Freezing time of a Ge-bearing liquid between Al layers: a wrong attempt and its repair

My first attempt below is wrong. It takes the deposited Ge thickness for the width of the liquid that has to freeze, and so it gives a time that is too short.

Premises

I treat a planar model of an Al–Ge bond. An interlayer of thickness w₀ and Ge fraction C₀ lies between two Ge-free Al layers, both taken as semi-infinite. The stack is held at one temperature, above the eutectic temperature and below the melting point of Al. There an Al-rich solid of Ge fraction C_S (solidus) coexists with a liquid of Ge fraction C_L (liquidus), and 0 < C_S < C_L ≤ C₀.

Concentrations are atomic fractions, and I give every atom the same volume in every phase. A concentration times a length then measures an amount of Ge per unit area, expressed as a thickness of pure Ge.

The two solid–liquid fronts are flat and in local equilibrium, no further phase forms, and no liquid is squeezed out. Ge diffuses in the solid with a constant coefficient D. I take melting and mixing in the liquid as instantaneous, so that at t = 0 the interlayer has dissolved, the liquid is uniform at C_L, and the solid has taken up no Ge.

The interlayer is pure Ge, C₀ = 1, with w₀ = 200 nm. The assumed model parameters are C_L = 0.25, C_S = 0.02 and D = 10⁻¹³ m²/s. All times and widths below belong to this model.

The attempt (wrong)

By symmetry I need one half of the stack. I measure x from the position of the right-hand front at t = 0, positive into the solid. Freezing moves the front into the liquid, to x = −s(t). In the solid, x > −s,

∂C/∂t = D ∂²C/∂x²,

with C = C_S at the front and C → 0 far away. I try s = 2·K√(Dt) with a constant K > 0. Since erfc(−K) = 1 + erf K, the diffusion equation and both conditions are met by

C(x, t) = A erfc[x/(2√(Dt))],  A = C_S/(1 + erf K).  (1)

When the front advances by ds, a slice of liquid at C_L becomes solid at C_S. The uniform liquid carries no diffusive flux, so the surplus (C_L − C_S) ds must diffuse into the solid:

(C_L − C_S) ds/dt = −D ∂C/∂x  at x = −s.  (2)

The left side is (C_L − C_S) K √(D/t). By (1), the right side is A exp(−K²) √(D/(πt)). The time cancels and leaves

√π K exp(K²) (1 + erf K) = C_S/(C_L − C_S).  (3)

The left side of (3) rises monotonically from zero without bound, so there is one positive root. With the right side equal to 0.0870, it is K = 0.0465.

Each front has to cross half of the layer, so I write

2·s = 4·K√(Dt) = w₀,  (4, wrong)

and obtain

t_wrong = w₀²/(16K²D) = 11.6 s.  (5, wrong)

The symptom

At t_wrong I claim that no liquid is left, so all the Ge must be in the solids. I check this by integrating the profile. With u = x/(2√(Dt)), the amount in one solid is

M = ∫ C dx (from −s to ∞) = 2√(Dt) A ∫ erfc u du (from −K to ∞).

An antiderivative of erfc u that vanishes at infinity is u erfc u − exp(−u²)/√π. Therefore

M = 2√(Dt) A [exp(−K²)/√π + K(1 + erf K)].

By (3) the first term, A exp(−K²)/√π, equals K(C_L − C_S). By (1) the second equals K C_S. Their sum is K C_L, and

M = C_L s.  (6)

With 2·s = w₀, the two solids together hold C_L w₀, equivalent to 50 nm of pure Ge. I deposited C₀w₀, or 200 nm. My supposedly frozen joint has lost 75 % of its Ge, although the model gives it no way out.

A limiting case shows the same fault. As C_S/C_L → 0, equation (3) gives K → C_S/(√π C_L) → 0. The front displacement then vanishes relative to the diffusion length √(Dt), and each solid takes up Ge as it would through a fixed surface held at C_S. The flux through such a surface is C_S √(D/(πt)), and its time integral is 2C_S √(Dt/π). Two such surfaces absorb the supply C₀w₀ in the time

t_fix = π C₀² w₀²/(16 C_S² D).  (7)

In the same limit my formula (5) becomes π C_L² w₀²/(16 C_S² D). It has C_L where (7) has C₀, so it describes the removal of the wrong amount of Ge.

The faulty line

Equations (1) to (3) contain no layer width, and (6) shows that they conserve Ge. If the liquid starts with width w, it holds C_L(w − 2·s) at a later time and the solids hold 2C_L s. The total stays at C_L w.

The fault is in line (4). By putting w = w₀ there, I gave the liquid the thickness of the interlayer together with the composition of the liquidus. That replaces the supply C₀w₀ by C_L w₀ before freezing begins. To fall from C₀ to C_L, the interlayer has to dissolve Al, and the dissolved Al widens the liquid.

The mended derivation

I put the dissolution step first. The dissolved Al brings no Ge with it, and the remaining solid has received none at t = 0, so the Ge balance is C_L w = C₀w₀. Hence

w = w₀ C₀/C_L = 800 nm.  (8)

Each Al layer has been dissolved back by (w − w₀)/2 = 300 nm, and the origin of x lies at this receded front. The profile (1) and the root of (3) are unchanged. The remaining liquid has the width

W(t) = w − 4·K√(Dt),  (9)

and it vanishes at

t_f = w²/(16K²D) = (C₀/C_L)² w₀²/(16K²D) = 185 s.  (10)

Both checks now succeed. At t_f the solids hold 2·M = C_L w = C₀w₀, the whole supply. For C_S/C_L → 0, inserting K → C_S/(√π C_L) cancels C_L from (10) and leaves (7). At the assumed concentrations (7) gives 196 s, which is within a tenth of t_f and more than ten times t_wrong.

Equation (10) holds under the premises stated at the start, among them semi-infinite Al layers. The length against which their thickness is to be judged follows from (1): at t_f the concentration falls to 1/100 of C_S at x = 15.6 µm.

Size of the error

Dividing (5) by (10) gives

t_wrong/t_f = (C_L/C₀)².  (11)

The error is independent of D, C_S and w₀, and it disappears when the interlayer is deposited at the liquidus composition, C₀ = C_L. In my model the width was too small by a factor of 4, and the time by a factor of 16. The wrong time falls short of the mended one by 94 %.

At t_wrong the two fronts have together advanced by w₀. By (9), a liquid layer of width w − w₀ = 600 nm is still present, which is 75 % of the starting width.

Suppose I choose a hold of 60 s. This is 5.2 times t_wrong, yet by (9) it ends with 344 nm of liquid in the joint. The thickest Ge layer that freezes within a hold t_h follows from (10):

w₀,max = 4·K (C_L/C₀) √(D t_h).

For this hold it is 114 nm, whereas the wrong formula would allow 456 nm.

The slip also distorts the dependence on the liquidus. If I lower the assumed C_L to 0.15 and keep the other inputs, the root of (3) rises to K = 0.0792. The wrong time drops to 3.99 s, less than half its former value, because it counts the faster fronts and omits the extra widening. By (8) the liquid now starts at 1330 nm, and the mended time is 177 s, a change of less than a tenth. The wrong time is then too short by a factor of 44.4.

The plot below shows both times against C_L, with (3) solved anew at each point and with C₀ = 1, w₀ = 200 nm, C_S = 0.02 and D = 10⁻¹³ m²/s held fixed. The mended time changes little and approaches the limit (7) from below as C_S/C_L becomes small. The wrong time lies lower by the factor (C_L/C₀)² of (11) and meets the mended one only at C_L = C₀, where the interlayer need not dissolve any Al.

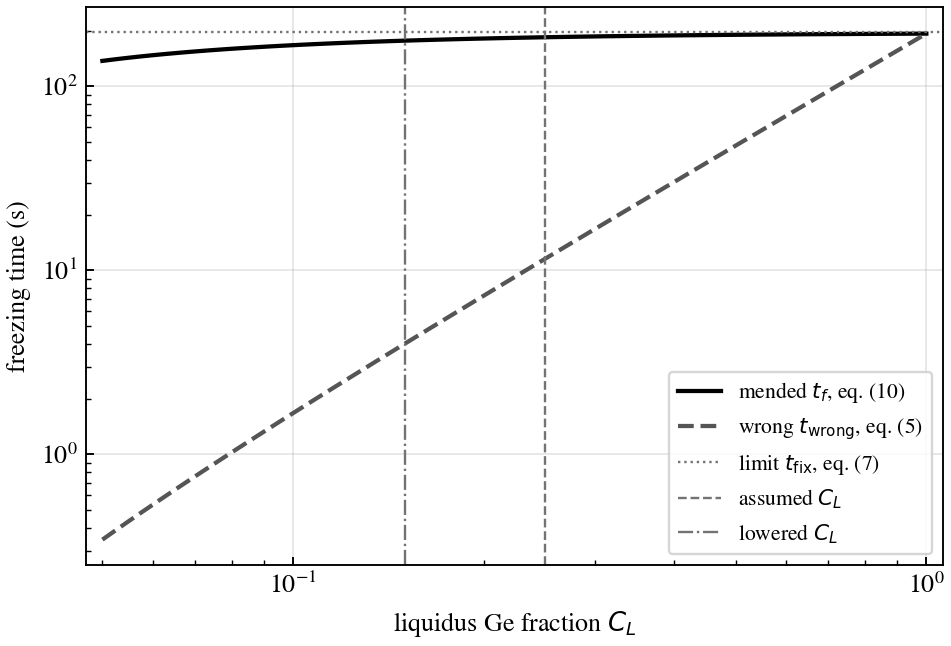

